Dear colleague,

The following attempt at a growth law for carbon particles in your methane radio-frequency plasma is \textbf{wrong}: it forgets that thermal speed falls as particle mass grows.

Take a uniform population of compact spheres of radius $a$, material density $\rho$, mass $m=4\pi\rho a^3/3$ and number density $n$. They are neutral, or so weakly charged that we drop their interaction energy against $k_BT$. The gas keeps them Maxwellian at a fixed temperature $T$; they approach one another ballistically and merge at every contact. Exclude nucleation, surface growth and losses, so that $na^3$ is constant. First represent the population by one radius. Each collision removes one particle, and the kernel $K$ is cross-section times mean relative speed $g$:
\begin{equation}\label{eq:rate}
\frac{dn}{dt}=-\frac12Kn^2,\qquad K=4\pi a^2g.
\end{equation}
Let subscript 0 mark $t=0$. With $x=a/a_0$, $n=n_0x^{-3}$ and $\tau=2/(K_0n_0)$, this becomes
\begin{equation}\label{eq:growth}
\frac{dx}{dt}=\frac{1}{3\tau}\,\frac{g}{g_0}.
\end{equation}

\textbf{The wrong attempt.} Evaluate the Maxwellian mean relative speed for the initial reduced mass $m_0/2$, and keep it:
\begin{equation}\label{eq:fault}
g=g_0=4\sqrt{\frac{k_BT}{\pi m_0}}\qquad\text{(wrong for $t>0$)}.
\end{equation}
Then $K\propto a^2$, and Eq.~\eqref{eq:growth} gives
\begin{equation}
x_{\rm w}=1+\frac{t}{3\tau},\qquad n_{\rm w}=n_0\left(1+\frac{t}{3\tau}\right)^{-3}\qquad\text{(wrong)}.
\end{equation}

\textbf{The symptom.} Maxwellian particles with mean relative speed $g$ have temperature $\pi mg^2/(16k_B)$. The attempt therefore implies $T_{\rm w}=Tx_{\rm w}^3$, rising without bound in a gas at $T$. Merging cannot supply this heat: the product moves with the pair's centre-of-mass velocity, which is independent of the relative velocity and Maxwellian at the same $T$ for mass $2m$.

\textbf{The faulty line} is Eq.~\eqref{eq:fault}, which freezes the mass while the cross-section grows.

\textbf{The mended derivation.} With the current mass,
\begin{equation}
g=4\sqrt{\frac{k_BT}{\pi m}}=g_0x^{-3/2},\qquad K=8\sqrt{\frac{3k_BTa}{\rho}}.
\end{equation}
Equation~\eqref{eq:growth} now reads $x^{3/2}\,dx/dt=1/(3\tau)$, so
\begin{equation}\label{eq:right}
a=a_0\left(1+\frac{5t}{6\tau}\right)^{2/5},\qquad n=n_0\left(1+\frac{5t}{6\tau}\right)^{-6/5}.
\end{equation}
For $t\gg\tau$, $a\propto t^{2/5}$ and $n\propto t^{-6/5}$.

For unequal radii, the cross-section $\pi(a_1+a_2)^2$ and the pair's reduced mass give
\begin{equation}
K(a_1,a_2)=\sqrt{\frac{6k_BT}{\rho}}\,(a_1+a_2)^2\sqrt{a_1^{-3}+a_2^{-3}},
\end{equation}
which is homogeneous of degree $1/2$. Suppose growth is self-similar: with $\bar a$ the mean radius, the distribution of $a/\bar a$ is stationary, with finite third moment and finite pair-averaged kernel. Then $n\bar a^3$ is constant and the averaged kernel scales as $\bar a^{1/2}\propto n^{-1/6}$. Equation~\eqref{eq:rate}, with this average, becomes $dn/dt=-Cn^{11/6}$ with constant $C$. Hence $n^{-5/6}$ grows linearly, and at late times again $n\propto t^{-6/5}$ and $\bar a\propto t^{2/5}$.

\textbf{The size of the error.} For a single-radius model of your carbon dust, assume $\rho=2000\,\mathrm{kg\,m^{-3}}$, $T=400\,\mathrm{K}$, $a_0=1\,\mathrm{nm}$ and $n_0=10^{11}\,\mathrm{cm^{-3}}$, giving $\tau=27.5\,\mathrm{ms}$. At $t=1\,\mathrm{s}$, Eq.~\eqref{eq:right} yields $a=3.97\,\mathrm{nm}$ and $n=1.60 \times 10^{9}\,\mathrm{cm^{-3}}$. The wrong attempt yields $13.1\,\mathrm{nm}$ and $4.41 \times 10^{7}\,\mathrm{cm^{-3}}$, with an implied temperature of $9.1 \times 10^{5}\,\mathrm{K}$. It overestimates the model's radius by a factor of $3.31$ and underestimates its number density by a factor of $36.3$. For $t\gg\tau$ the radius error keeps growing,
\begin{equation}
\frac{x_{\rm w}}{x}\simeq\frac13\left(\frac65\right)^{2/5}\left(\frac{t}{\tau}\right)^{3/5},
\end{equation}
and the density error $n/n_{\rm w}$ is its cube.

Letting the thermal speed fall with the growing mass gives the radius of Eq.~\eqref{eq:right}, plotted here against time on logarithmic axes beside the wrong radius $a_0x_{\rm w}$, both for $a_0=1\,\mathrm{nm}$ and $\tau=27.5\,\mathrm{ms}$. The curves nearly coincide for $t\ll\tau$, while the mass is still close to $m_0$, and part around $t=\tau$. At late times the wrong radius grows as $t$ and the mended one only as $t^{2/5}$, so the gap keeps widening.

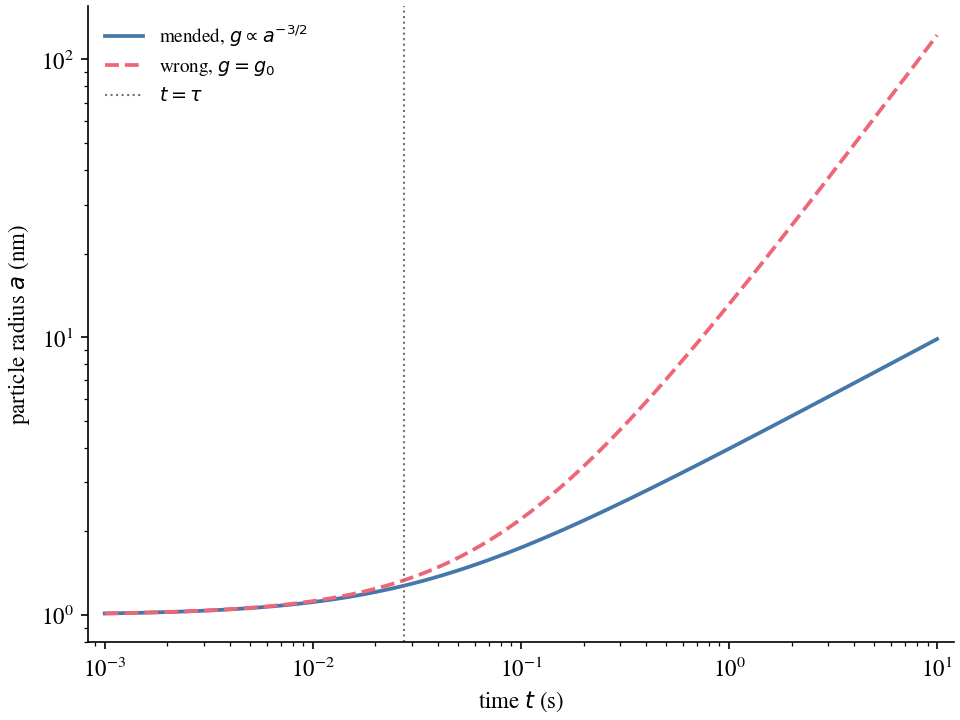

Best regards